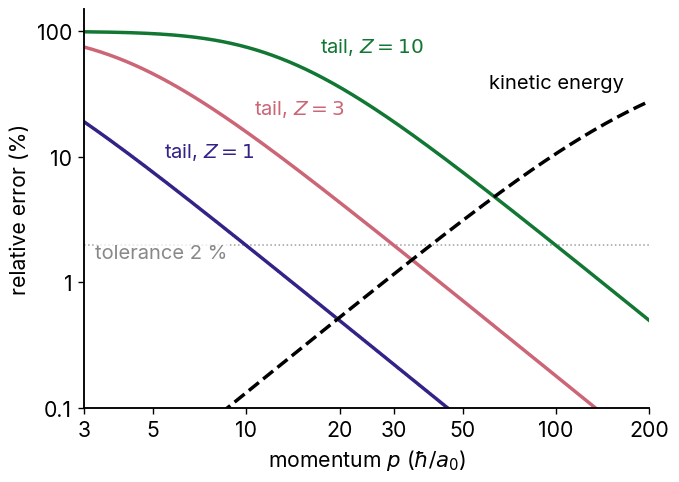

Purpose of the plot: pick one momentum $p$ at which to read off the tail constant of a 1s electron in a one-electron ion of nuclear charge $Z$. At large $p$ the momentum amplitude falls as $A/p^4$, and $A$ gives the value of the wave function at the nucleus. The model has a spinless, nonrelativistic electron and a fixed point nucleus. Solid curves: how far the exact amplitude lies below $A/p^4$. Dashed: how far the relativistic kinetic energy lies below $p^2/2m$, my warning light for the model itself. I want both under 2 %.

Going up in $p$ cures the first error and feeds the second, so the best compromise for each ion is where its solid curve meets the dashed one. What I notice is how these meeting points move. From dark blue to green the charge grows tenfold. The meeting point climbs by nearly a factor of ten, but its momentum grows only about threefold.

Possible reason: the 1s amplitude depends on $p$ only through $p/Z$, so a larger charge just slides the solid curve to the right. Where the lines are straight, one falls as $p^{-2}$ and the other rises as $p^{2}$. With equal and opposite slopes, the crossing should follow only half of the slide, measured on the log axis. That means $p\propto\sqrt Z$ and a height $\propto Z$.

Quick sum, with $p$ in $\hbar/a_0$ and $mc=137$ in the same unit. The leading terms are

$$\varepsilon_{\text{tail}}\approx\frac{2Z^2}{p^2},\qquad \varepsilon_{\text{kin}}\approx\frac{p^2}{4\,(137)^2}.$$

Multiply them and $p$ drops out. At the crossing the two are equal, so

$$\varepsilon^2\approx\frac{Z^2}{2\,(137)^2}\quad\Rightarrow\quad \varepsilon\approx\frac{Z}{\sqrt2\cdot137}\approx0.52\,\%\times Z .$$

Setting them equal also gives the momentum:

$$p_{\text{best}}\approx 8^{1/4}\sqrt{137\,Z}\approx 19.7\,\sqrt Z .$$

The dark blue crossing sits there. For salmon, multiply the dark blue momentum by $\sqrt3$ and its height by 3: the point lands on the drawn crossing. Green comes out slightly lower than the sum says, 4.8 % instead of 5.2 %. That fits too, since by then both curves have dropped below their straight-line forms.

So the best error available is set by the charge, and no choice of momentum gets round it. For 2 %, the sum allows $Z$ up to $2/0.52\approx3.8$.

Check with the dotted line. The solid curves come down through it at about $p=10Z$, where the usable window opens. It closes where the dashed curve comes up through the same line, at a momentum that doesn't depend on the ion. Read that closing value and compare: $Z=3$ has a narrow window, $Z=10$ has none, and $Z=4$ would open practically where everything closes. By eye I can't decide that last case. The full expressions put its crossing at 2.01 %, so it fails by a hair.

I shouldn't lean on that hair. The dashed curve is an error in kinetic energy, not in the amplitude, so 2 % there is a chosen limit and doesn't promise an amplitude good to 2 %. Beryllium is borderline; neon is out.

Now the ion I actually need, He$^+$, which isn't drawn. Its curve must run between dark blue and salmon, with the window opening near $p=20$. The balanced choice is

$$p\approx19.7\,\sqrt2\approx28\ \hbar/a_0,$$

with about 1 % on each count.

Settings for the run:

- **H:** anywhere between the two dotted-line crossings; the dark blue–dashed crossing if I want the balance.
- **He$^+$:** $p=28\ \hbar/a_0$.
- **Li$^{2+}$:** the salmon–dashed crossing, with little freedom either way.
- **Heavier ions:** don't push $p$ higher. Fit the full 1s form instead of the bare power, which removes the solid-curve error and lets me work at lower momentum, where the dashed curve is harmless.